\section*{Band bending and free electrons in a trap-rich layer}

I let the silicon layer fill $0<z<t$, with the oxide at $z<0$. The charge $Q>0$ per area sits in the oxide or at the interface, and all its flux enters the silicon. The far side $z=t$ carries no field. The layer is in equilibrium with a reservoir that fixes the Fermi level $E_F$. I write $q>0$ for the elementary charge, $k$ for Boltzmann's constant and $\varepsilon$ for the permittivity of the layer. The potential $\psi(z)$ is counted from the value at which the layer is locally neutral, so positive $\psi$ lowers all electron energies by $q\psi$.

\subsection*{Problem 1: charge held by the traps}

The traps have a constant density of states $g$ per volume and energy, each state holding at most one electron. They follow the bands rigidly. Find their charge density at potential $\psi$ and temperature $T$.

\textbf{Solution.} Let $E$ be the energy of a trap in the neutral layer, measured from $E_F$. At potential $\psi$ the trap lies at $E-q\psi$, and its occupation is $f(E-q\psi)$ with
\begin{equation}
f(E)=\frac{1}{1+e^{E/kT}} .
\end{equation}
I take $g$ constant over all energies at which the occupation changes, so the limits of the integral can be moved to infinity. The number of added electrons per volume is then $gF(q\psi)$, where
\begin{equation}
F(a)=\int_{-\infty}^{\infty}\left[f(E-a)-f(E)\right]dE .
\end{equation}
Differentiation gives
\begin{equation}
\frac{dF}{da}=-\int_{-\infty}^{\infty}f'(E-a)\,dE=f(-\infty)-f(\infty)=1 .
\end{equation}
Since $F(0)=0$, I have $F(a)=a$ at every temperature. Each added electron contributes $-q$, so
\begin{equation}
\rho=-q^2g\,\psi .
\label{eq:rho}
\end{equation}
The trap charge is linear in $\psi$ even when $q\psi$ exceeds $kT$.

\subsection*{Problem 2: potential in the layer}

Let the traps carry all the space charge. Find $\psi(z)$ for the given $Q$.

\textbf{Solution.} Poisson's equation $\varepsilon\psi''=-\rho$ with \eqref{eq:rho} becomes
\begin{equation}
\psi''=\frac{\psi}{\lambda^2},\qquad
\lambda=\sqrt{\frac{\varepsilon}{q^2g}} .
\label{eq:lambda}
\end{equation}
I write the general solution about the far side:
\begin{equation}
\psi=A\cosh\frac{t-z}{\lambda}+B\sinh\frac{t-z}{\lambda} .
\end{equation}
The condition $\psi'(t)=0$ gives $B=0$. At the oxide, Gauss's law requires $-\varepsilon\psi'(0)=Q$, which reads
\begin{equation}
\frac{\varepsilon A}{\lambda}\sinh\frac{t}{\lambda}=Q .
\end{equation}
Therefore
\begin{equation}
\psi(z)=\frac{Q\lambda}{\varepsilon}\,
\frac{\cosh[(t-z)/\lambda]}{\sinh(t/\lambda)} .
\label{eq:profile}
\end{equation}
As a check on the sign and the prefactor, I integrate the trap charge:
\begin{equation}
\int_0^t\rho\,dz=-\frac{\varepsilon}{\lambda^2}\int_0^t\psi\,dz=-Q .
\end{equation}
The traps balance the oxide charge completely, as the absence of a field at $z=t$ demands.

\subsection*{Problem 3: surface bending and its two limits}

Find $\psi_s=\psi(0)$, and decide when more thickness lowers it and when it takes more traps.

\textbf{Solution.} Setting $z=0$ in \eqref{eq:profile} gives
\begin{equation}
\psi_s=\frac{Q\lambda}{\varepsilon}\coth\frac{t}{\lambda} .
\label{eq:psis}
\end{equation}
For $x\to0$, $x\coth x\to1$; for $x\to\infty$, $\coth x\to1$. Hence
\begin{equation}
\psi_s\to\frac{Q}{q^2g\,t}\quad(t/\lambda\to0),\qquad
\psi_s\to\frac{Q}{\sqrt{\varepsilon q^2g}}\quad(t/\lambda\to\infty) .
\end{equation}
In a thin layer, the number of traps per area and energy, $gt$, sets the bending. In a thick layer the thickness drops out, and $\psi_s$ falls as $g^{-1/2}$. At fixed $g$, the largest fraction of $\psi_s$ that added thickness can remove is
\begin{equation}
1-\tanh\frac{t}{\lambda} .
\label{eq:gain}
\end{equation}

\subsection*{Problem 4: free electrons with and without traps}

In the neutral layer, let electrons and holes have the same density $n_0$, and let both obey Boltzmann statistics. Find the electron density at the surface and the electron number per area. Compare the latter with that of a trap-free layer under the same $Q$ and the same far-side condition.

\textbf{Solution.} The conduction band moves down by $q\psi$ while $E_F$ stays fixed, so $n=n_0e^{u}$ and $p=n_0e^{-u}$ with $u=q\psi/kT$. At the surface
\begin{equation}
\frac{n_s}{n_0}=e^{u_s},\qquad u_s=\frac{q\psi_s}{kT} .
\label{eq:ns}
\end{equation}
This factor belongs to the surface. The number per area follows from the whole profile. With $s=(t-z)/\lambda$ and $\tau=t/\lambda$,
\begin{equation}
N=\int_0^t n\,dz=n_0\lambda\int_0^{\tau}
\exp\!\left(u_s\frac{\cosh s}{\cosh\tau}\right)ds
< n_0t\,e^{u_s} .
\label{eq:N}
\end{equation}
The inequality holds because $u<u_s$ at every $z>0$.

Without traps, free carriers must supply the entire charge $-Q$. Gauss's law then gives
\begin{equation}
q\int_0^t(n-p)\,dz=Q
\quad\Rightarrow\quad N_{\text{free}}>\frac{Q}{q} .
\end{equation}
The traps therefore reduce the electron number by a factor
\begin{equation}
\frac{N_{\text{free}}}{N}>S,\qquad S=\frac{Q}{qN} .
\label{eq:S}
\end{equation}

I still have to test the premise of Problem 2 that free charge can be dropped. The ratio of free charge to trap charge at a point is
\begin{equation}
r(u)=\frac{2n_0\sinh u}{g\,kT\,u} .
\label{eq:r}
\end{equation}
The series $\sinh u/u=1+u^2/6+\dots$ has positive coefficients, so $r$ grows with $u$ and is largest at the surface. Evaluating $r(u_s)$ there bounds the ratio throughout the layer.

\subsection*{Problem 5: an argon-implanted silicon surface}

Argon ions have left a damaged silicon layer of thickness 200~nm at the oxide. Find the band bending and the carrier suppression at 300~K.

\textbf{Solution.} I model the damage as a uniform trap band with an assumed $g$ of 10¹⁷~cm$^{-3}$\,eV$^{-1}$. The oxide charge $Q/q$ is an assumed 10¹¹~cm$^{-2}$, and the neutral carrier density $n_0$ is an assumed 10¹⁰~cm$^{-3}$. I also assume that $E_F$ lies at midgap in the neutral layer. To the model layer I assign two compiled values for crystalline silicon at 300~K: the static dielectric constant 11.7 (Ioffe Institute) and the band gap 1.12~eV (Wing 2021). The results below belong to this model.

From \eqref{eq:lambda}, the screening length is 80.4~nm, so $t/\lambda$ is 2.49. Equation \eqref{eq:psis} gives
\begin{equation}
\psi_s=\frac{Q\lambda}{\varepsilon}\coth\frac{t}{\lambda},
\end{equation}
which evaluates to 126~mV, or $u_s$ equal to 4.88. By \eqref{eq:ns}, the surface electron density rises by a factor of 131, to 1.31 × 10¹²~cm$^{-3}$.

The integral \eqref{eq:N} gives $N$ as 3.05 × 10⁶~cm$^{-2}$. A trap-free layer would hold more than 10¹¹~cm$^{-2}$. The suppression factor therefore exceeds $S$, which is 3.27 × 10⁴.

I check three premises with these numbers.
\begin{itemize}
\item \emph{Free charge.} The ratio \eqref{eq:r} at the surface is 1.0 × 10⁻⁴, and it is smaller everywhere else.
\item \emph{Boltzmann statistics.} The Boltzmann factor exceeds the Fermi occupation of a conduction state by the relative amount $e^{-(E-E_F)/kT}$, with $E$ now the actual energy of that state. At the surface this is at most 5.1 × 10⁻⁸.
\item \emph{Constant $g$.} When the traps are confined to the gap, the added trap charge at the surface changes by a fraction below 10⁻⁶.
\end{itemize}

Next I ask which change to the layer lowers $\psi_s$ further. By \eqref{eq:gain}, added thickness can remove at most 1.4 per cent of it. If I keep the thickness and raise the assumed $g$ to 10¹⁸~cm$^{-3}$\,eV$^{-1}$, the screening length shrinks to 25.4~nm and $\psi_s$ to 39.3~mV. The surface factor $e^{u_s}$ is then 4.58, and $S$ rises to 3.84 × 10⁵. In this model, this rise in $g$ lowers the surface electron density more than any added thickness can.

The comparison of added thickness with added traps is drawn here from \eqref{eq:psis}, as $\psi_s$ against $t$ for the two values of $g$, with $Q/q$ held at 10¹¹~cm$^{-2}$ and the dielectric constant at 11.7. To the right of the marked thickness of 200~nm the upper curve is almost flat, so a thicker layer gains little, while the curve for the larger $g$ lies far below it at every thickness shown.

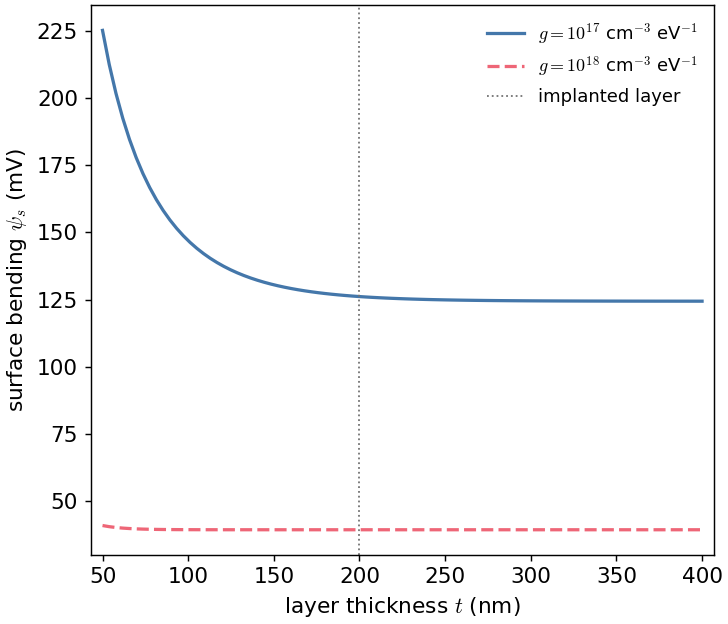

